## Question

I am modelling a solution-processed small-molecule transistor at 200 K. The carriers hop between localised states whose energies form an exponential tail. For low filling I have been given the Vissenberg–Matters conductivity

$$\sigma=\sigma_0\left[\frac{\pi N f a^3\,(T_0/T)^3}{8B_c\,\Gamma(1-T/T_0)\,\Gamma(1+T/T_0)}\right]^{T_0/T}.$$

Here $N$ is the number of sites per volume, $f$ the fraction of them that is occupied, $a$ the decay length of the wavefunction amplitude, and $T_0$ sets the tail width. Where do the factor $\pi/8$, the gamma functions and the outer exponent come from? What has to hold for the formula to follow, and what does it give for a set of numbers?

## Answer

The gamma functions come from the Fermi level, $\pi/8$ comes from counting bonds, and the outer exponent comes from converting an energy measured in $kT_0$ into one measured in $kT$. The bond count can be done in closed form, which makes the low-filling limit explicit.

### Premises and conventions

1. **Sites.** Positions are independent and uniformly random in three dimensions, with density $N$. Energies are independent of position and of each other, with density of states
$$g(\varepsilon)=\frac{N}{kT_0}\,e^{\varepsilon/kT_0}\quad(\varepsilon\le 0),\qquad g=0\quad(\varepsilon>0).$$
Here $\varepsilon$ is the energy of the carrier; for holes it is counted downward on the electron scale.
2. **Occupation.** A site holds at most one carrier, without spin degeneracy, and the occupation follows Fermi–Dirac statistics with $\varepsilon_F<0$.
3. **Hops.** The rate from $i$ to $j$ over a distance $R$ is of Miller–Abrahams form, $\nu_0e^{-2R/a}\min\left(1,e^{-(\varepsilon_j-\varepsilon_i)/kT}\right)$. The amplitude decays as $e^{-r/a}$, hence the 2 in the exponent.
4. **Critical path.** If bonds are added in order of increasing exponent $s$, a connected path through the sample first appears at $s=s_c$. The conductivity is $\sigma=\sigma_0e^{-s_c}$, with $\sigma_0$ independent of $f$.
5. **Threshold.** The path appears when the mean number of bonds per site reaches $B_c$, averaged over the sites whose energy allows a bond. I use the assumed value $B_c=$ 2.8.
6. **Regime.** $T<T_0$, and $f\to0$ at fixed $T$, $T_0$, $N$ and $a$. One more condition, on $Na^3$, emerges in step 5.

I use the abbreviations

$$t=\frac{T}{T_0},\qquad x=\frac{\varepsilon-\varepsilon_F}{kT_0},\qquad \varphi=e^{\varepsilon_F/kT_0},\qquad \lambda=\pi N\left(\frac{a}{2t}\right)^3 .$$

### Step 1: the exponent of a bond

Let $p_i=1/(1+e^{x_i/t})$ be the occupation of site $i$. In equilibrium the flow of carriers from $i$ to $j$ equals the flow back, by detailed balance; call it $F_{ij}$. If the electrochemical potentials of the two sites differ by a small $\delta\mu$, the ratio of forward to backward flow becomes $e^{\delta\mu/kT}$. The net flow is then $F_{ij}\,\delta\mu/kT$ to first order. For carriers of charge $q$ the bond therefore has the conductance $G_{ij}=q^2F_{ij}/kT$.

Label the sites so that $x_i\le x_j$. Then

$$F_{ij}=p_i(1-p_j)\,\nu_0\,e^{-2R/a}\,e^{-(x_j-x_i)/t}.$$

The occupation $p_i$ lies between $\tfrac12$ and 1 times $e^{-\max(x_i,0)/t}$. Likewise $1-p_j$ lies between $\tfrac12$ and 1 times $e^{\min(x_j,0)/t}$. Collecting the energy terms gives

$$\max(x_i,0)-\min(x_j,0)+x_j-x_i=\max(x_j,0)-\min(x_i,0),$$

because $\max(x,0)+\min(x,0)=x$. Hence

$$G_{ij}=c_{ij}\,\frac{q^2\nu_0}{kT}\,e^{-s_{ij}},\qquad s_{ij}=\frac{2R}{a}+\frac{D}{t},\qquad D=\max(0,x_i,x_j)-\min(0,x_i,x_j),$$

with $\tfrac14\le c_{ij}\le1$. Premise 4 is applied to the exponent $s_{ij}$, and the bounded factor $c_{ij}$ is absorbed in $\sigma_0$. An equivalent form is $D=\tfrac12(|x_i|+|x_j|+|x_i-x_j|)$.

### Step 2: the Fermi level from the filling

With $v=e^{\varepsilon/kT_0}$ we have $g\,d\varepsilon=N\,dv$, so

$$f=\int_0^1\frac{dv}{1+(v/\varphi)^{1/t}} .$$

Extend the integral to infinity and subtract the excess. In the extended integral put $v=\varphi z$ and then $z=m^t$:

$$\int_0^\infty\frac{dv}{1+(v/\varphi)^{1/t}}=\varphi\,t\int_0^\infty\frac{m^{t-1}}{1+m}\,dm=\varphi\,t\,\Gamma(t)\Gamma(1-t)=\varphi\,C,$$

$$C=\Gamma(1-t)\,\Gamma(1+t).$$

The integral over $m$ is Euler's beta integral $B(t,1-t)$, which converges for $0<t<1$. The excess is positive and bounded by

$$\int_1^\infty\left(\frac{v}{\varphi}\right)^{-1/t}dv=\frac{t}{1-t}\,\varphi^{1/t}.$$

Since $1/t>1$, this vanishes faster than $\varphi$. Also, $f$ rises continuously from zero with $\varphi$, so $f\to0$ means $\varphi\to0$, and

$$\varphi=\frac fC\,[1+o(1)].$$

This is the origin of the gamma functions.

### Step 3: counting sites and bonds

Put $y=s_ct$, so that $s_ckT=y\,kT_0$. A bond with $s_{ij}\le s_c$ requires

$$R\le\frac{a}{2t}\,(y-D).$$

Since $D\ge|x_i|$ and $D\ge|x_j|$, sites with $|x|>y$ have no bond. Assume for now that the window $|x|\le y$ lies inside the tail, which means $\varphi e^y\le1$; step 5 returns to this. In the window $g\,d\varepsilon=N\varphi e^x\,dx$. The density of participating sites is

$$N_s=N\varphi\int_{-y}^{y}e^x\,dx=2N\varphi\sinh y .$$

For each site, count its partners in the sphere of permitted $R$. The sum over sites, per volume, is

$$N_b=N^2\varphi^2\,\frac{4\pi}{3}\left(\frac{a}{2t}\right)^3J(y),\qquad J(y)=\iint_{D\le y}e^{x_1+x_2}\,(y-D)^3\,dx_1\,dx_2 .$$

Each bond is counted once from either end, so $N_b/N_s$ is the mean number of bonds per site that premise 5 asks for.

### Step 4: the energy integral

For $0\le D\le y$,

$$(y-D)^3=3\int_D^y(y-w)^2\,dw .$$

Exchanging the order of integration gives

$$J(y)=3\int_0^y(y-w)^2M(w)\,dw,\qquad M(w)=\iint_{D\le w}e^{x_1+x_2}\,dx_1\,dx_2 .$$

The region $D\le w$ has three parts:

- Both energies are positive and at most $w$, which contributes $(e^w-1)^2$.
- Both are negative and at least $-w$, which contributes $(1-e^{-w})^2$.
- They have opposite signs and differ by at most $w$. The two orderings together contribute
$$2\int_0^w e^{x_1}\left(1-e^{x_1-w}\right)dx_1=2\cosh w-2 .$$

The sum is

$$M(w)=2\cosh 2w-2\cosh w .$$

Two integrations by parts give, for $n>0$,

$$\int_0^y(y-w)^2\cosh(nw)\,dw=\frac{2}{n^2}\left(\frac{\sinh ny}{n}-y\right).$$

Using this for $n=2$ and $n=1$,

$$J(y)=\tfrac32\sinh2y-12\sinh y+9y .$$

Dividing $N_b$ by $N_s$ and writing $\sinh 2y=2\sinh y\cosh y$, the threshold condition becomes

$$B_c=\frac{N_b}{N_s}=2\lambda\varphi\,h(y),\qquad h(y)=\cosh y-4+\frac{3y}{\sinh y}.$$

The function $h$ starts at $h(0)=0$ and increases. Indeed, $h'(y)>0$ is equivalent to $\sinh^3y>3(y\cosh y-\sinh y)$. Both sides vanish at $y=0$, and their derivatives are $3\sinh^2y\cosh y$ and $3y\sinh y$. The first is larger because $\sinh y\cosh y>y$ for $y>0$. As $h$ grows without bound, the condition has one positive root.

### Step 5: the low-filling limit

Write the condition as $2h(y)=K$ with

$$K=\frac{B_c}{\lambda\varphi}.$$

As $\varphi\to0$, $K\to\infty$ and so $y\to\infty$. Expanding the hyperbolic cosine,

$$2h(y)=e^y-8+r(y),\qquad r(y)=e^{-y}+\frac{6y}{\sinh y}\to0 .$$

Therefore

$$e^y=K+8-r(y).$$

Now check the window. Multiplying by $\varphi$ gives

$$\varphi e^y=\frac{B_c}{\lambda}+\varphi\,[8-r(y)]\;\to\;\frac{B_c}{\lambda}.$$

The window stays inside the tail at sufficiently low filling if

$$\boxed{\;\lambda=\pi N\left(\frac{aT_0}{2T}\right)^3>B_c\;}$$

This is the additional condition on $Na^3$. It does not contain $f$, so lowering the filling does not replace it. When it holds, the root found above is the first crossing of the threshold: smaller values of $y$ also have their windows inside the tail, and $h$ increases there.

### Step 6: the conductivity

From $s_c=y/t$,

$$\sigma=\sigma_0e^{-y/t}=\sigma_0K^{-1/t}\left[1+\frac{8-r(y)}{K}\right]^{-1/t}.$$

At fixed $t$ the bracket tends to 1. Step 2 gives $1/K=\lambda\varphi/B_c=(\lambda f/B_cC)[1+o(1)]$, and this correction also tends to 1 when raised to the fixed power $1/t$. With $\lambda=\pi Na^3(T_0/T)^3/8$, the leading result is

$$\boxed{\;\sigma\simeq\sigma_0\left[\frac{\pi N f a^3\,(T_0/T)^3}{8B_c\,\Gamma(1-T/T_0)\,\Gamma(1+T/T_0)}\right]^{T_0/T}\;}$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $f\to0$.

Define the mobility as $\mu=\sigma/(qfN)$, with $q>0$ the magnitude of the carrier charge. Then $\mu\propto f^{\,T_0/T-1}$, which rises with filling because $T<T_0$.

### Numerical illustration at 200 K

Take a uniformly filled slice of the accumulation layer in a model small-molecule transistor. The temperature is given. The other entries are assumed parameters, so the results belong to this model and not to a particular compound.

| Quantity | Value | Status |
|---|---|---|
| $T$ | 200 K | given |
| $f$ | 0.001 | assumed |
| $T_0$ | 600 K | assumed |
| $N$ | 10²¹ cm⁻³ | assumed |
| $a$ | 0.8 nm | assumed |
| $B_c$ | 2.8 | assumed |
| $\sigma_0$ | 10⁵ S/cm | assumed |

The tail width $kT_0$ is 51.7 meV, and $T_0/T$ is 3.

**Condition.** $\lambda$ is 5.43, which exceeds $B_c$. The gamma-function product $C$ is 1.21.

**Fermi level.** $\varphi=f/C$ is 8.27 × 10⁻⁴, which puts $\varepsilon_F$ at −367 meV relative to the top of the tail. The bound of step 2 on the excess is 2.8 × 10⁻⁷ of $f$.

**Conductivity.** $K$ is 624, and the boxed formula gives

- $\sigma/\sigma_0=$ 4.12 × 10⁻⁹
- $\sigma=$ 4.12 × 10⁻⁴ S/cm
- $\mu=$ 0.00257 cm²/(V s)

**Check against the full condition.** Solving $B_c=2\lambda\varphi h(y)$ numerically, with the same $\varphi$, gives $y=$ 6.45 and $\sigma=$ 3.97 × 10⁻⁴ S/cm. This is 3.7 % below the boxed formula, the direction set by the positive correction $8-r(y)$. The upper edge of the window lies at −33.6 meV, below the top of the tail at zero, so the bond count applies to this example.

How low must the filling be for the boxed formula to stand in for the full condition? The figure shows the conductivity from the full condition divided by that from the boxed formula, both with $\varphi=f/C$, at 200 K, 150 K and 100 K, with $T_0$, $N$, $a$ and $B_c$ as in the table. Each ratio tends to 1 as $f$ falls, but the colder the sample, the lower the filling needed for the same accuracy.

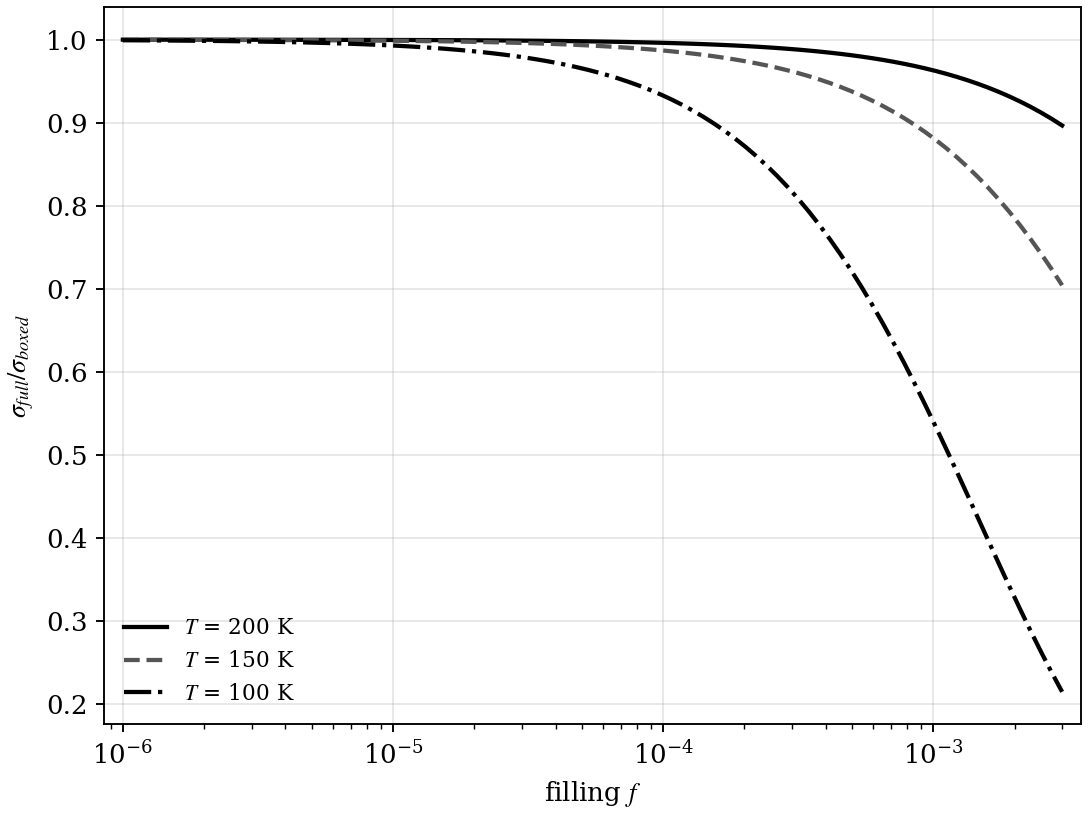

